**Subject: Depletion capacitance from the conductance plots**

Hi Thandiwe,

Use $C_d = 213$ nF/cm² for the depletion capacitance at this bias. It isn't plotted anywhere, but it can be recovered by comparing the peaks in (a) and (b). The curves are from our model of an n-type, silicon-like MOS capacitor at 250 K, with one interface trap level and no series resistance. The oxide capacitance is $C_{ox} = 345$ nF/cm².

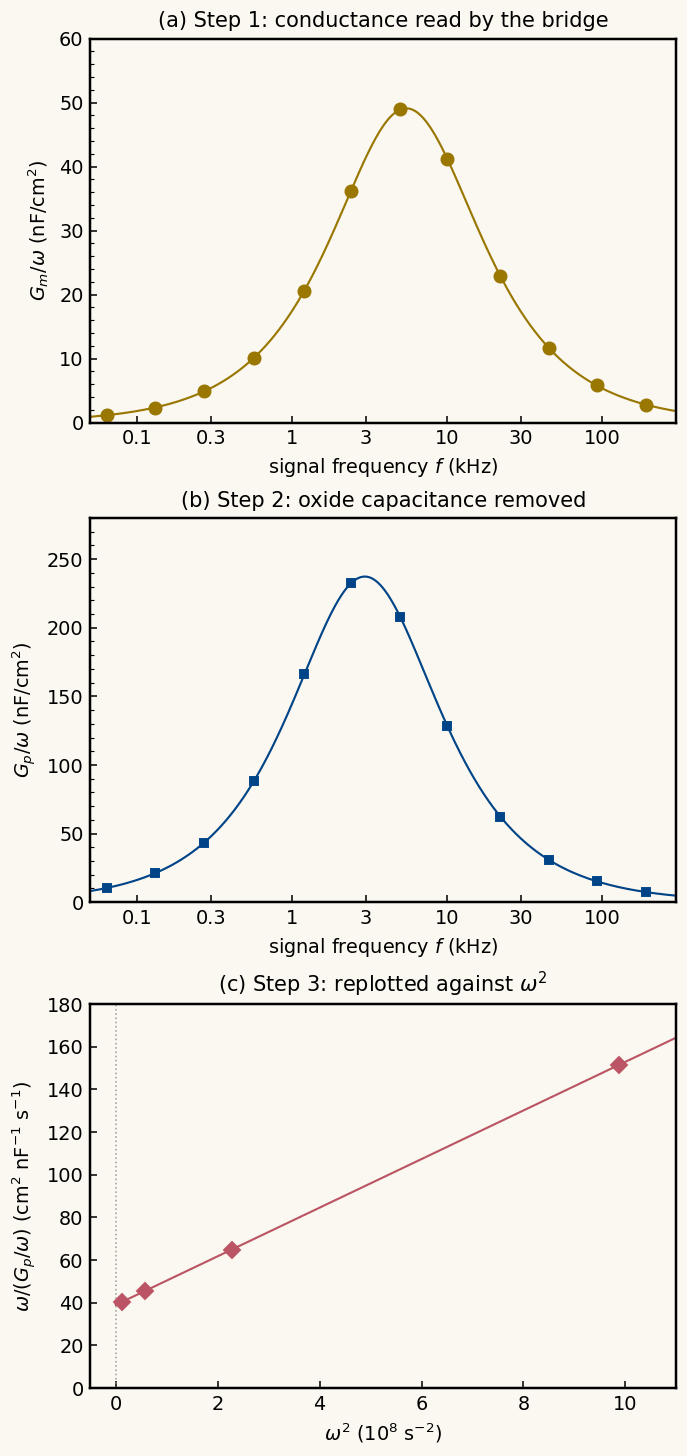

## Getting the number from two heights

Start with the blue curve in (b), the trap conductance $G_p$ divided by angular frequency $\omega$. The depletion layer stores charge without loss, so $C_d$ has no influence on this curve. What the curve does give is the trap capacitance $C_{it}$: for a single level, it is twice the peak height. Doubling the blue maximum gives me about 475 nF/cm².

The factor of two is justified by panel (c), where the points fall on a straight line. Traps spread continuously in energy would make that plot bend, and the peak in (b) would then be about $0.40\,C_{it}$ instead of $0.5\,C_{it}$.

Now go up to (a), which shows the measured conductance $G_m$ over $\omega$, with the oxide still in series. Here $C_d$ does matter, because it helps set how the signal divides between oxide and semiconductor. The olive curve is also a single relaxation, so its height is half the drop in total capacitance between low frequency, where the traps follow, and high frequency, where they don't. With $S = C_{ox} + C_d$, this gives

$$\left(\frac{G_m}{\omega}\right)_{\text{peak}} = \frac{C_{ox}^2\,C_{it}}{2S(S + C_{it})}$$

I read the olive peak as 49 nF/cm². Then, in nF/cm² throughout,

$$S(S+475) = \frac{345^2 \times 475}{2 \times 49} \approx 5.77\times10^5,$$

so $S \approx 558$ and $C_d \approx 558 - 345 = 213$. Misreading the olive peak by 0.5 and $C_{it}$ by 5 would together shift the result by about 6.

If you need a length, $\varepsilon/C_d$ with a relative permittivity of 11.7 gives an effective depletion width of about 49 nm.

## A check that uses only the frequency axes

The series oxide also speeds up the relaxation, moving the peak to higher frequency by the factor

$$\frac{S+C_{it}}{S} = \frac{558+475}{558} \approx 1.85.$$

The heights alone led to this prediction, so you can test it independently: read the peak frequency in (a), divide it by the one in (b), and compare. With no depletion capacitance at all, the ratio would be $1 + 475/345 \approx 2.38$, far enough away to tell apart by eye.

I wouldn't use the frequency ratio to find $C_d$ in the first place, though. The peaks are broad and the axes logarithmic, so an error of only 0.1 in the ratio would move $C_d$ by roughly 60 to 75 nF/cm². The heights pin it down about ten times better.

If you dig out the capacitance readings that go with (a), there is a quick cross-check: at high frequency they should level off at $C_{ox}C_d/S \approx 132$ nF/cm². On a real device, correct for series resistance before using any of this, since it adds a loss of its own to the curve in (a).

Best,
Ilmari

Cost: the run behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
